An ideal two-dimensional Fermi gas has energy density $e$, particle density $n$ and Fermi energy $E_F$; temperature is in energy units. Four short formulas approximate $e/(nE_F)$, and the figure compares each with the numerically integrated result. Dashed curves keep only the leading term, cold (blue) or hot (orange); solid curves add one correction.

On logarithmic axes, a power law multiplies the error by a fixed factor whenever $\tau$ doubles. So read each curve at pairs of temperatures.

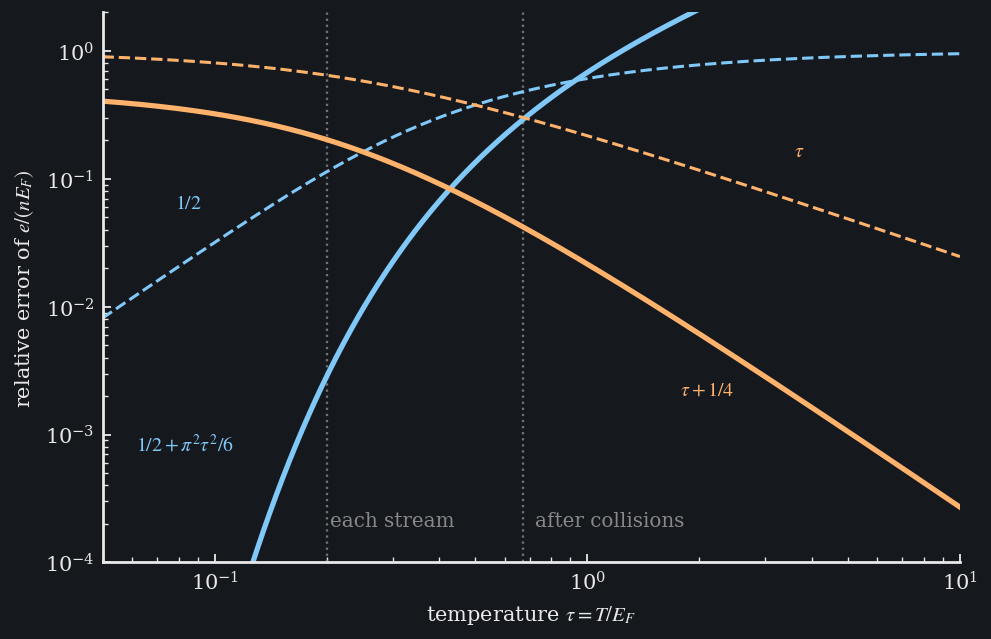

| Curve | $\tau$ | Error | Factor |
|---|---|---|---|
| blue dashed | 0.05 → 0.10 | 0.008 → 0.03 | ×4 |
| orange dashed | 5 → 10 | 0.05 → 0.025 | ÷2 |
| orange solid | 5 → 10 | 0.001 → 0.00027 | ÷4 |
| blue solid | 0.15 → 0.30 | 0.0004 → 0.02 | ×50 |
| blue solid | 0.20 → 0.40 | 0.003 → 0.07 | ×23 |

The first three rows give the powers $\tau^2$, $\tau^{-1}$ and $\tau^{-2}$: each error is set by the first term left out.

The solid blue curve has no fixed factor. In two dimensions the density of states is constant, so the low-temperature power series ends at $\tau^2$. What remains is exponentially small, to leading order $\tau(1+\tau)e^{-1/\tau}$ in $e/(nE_F)$. The exponential alone gives factors of $e^{3.33}\approx28$ and $e^{2.5}\approx12$ for the two pairs. The prefactor, divided by the energy, nearly doubles both, which accounts for the table.

The dotted lines put this to use. In a weakly interacting model gas, two counter-moving streams equilibrate at fixed particle number, momentum and energy, and their relative motion becomes heat. Between the lines the solid curves exchange order, so the better formula changes too.

At the right-hand line $e/(nE_F)=0.96$. Multiply this by the height of the solid orange curve there: the product is the amount by which $\tau=e/(nE_F)-1/4$ overestimates the final temperature.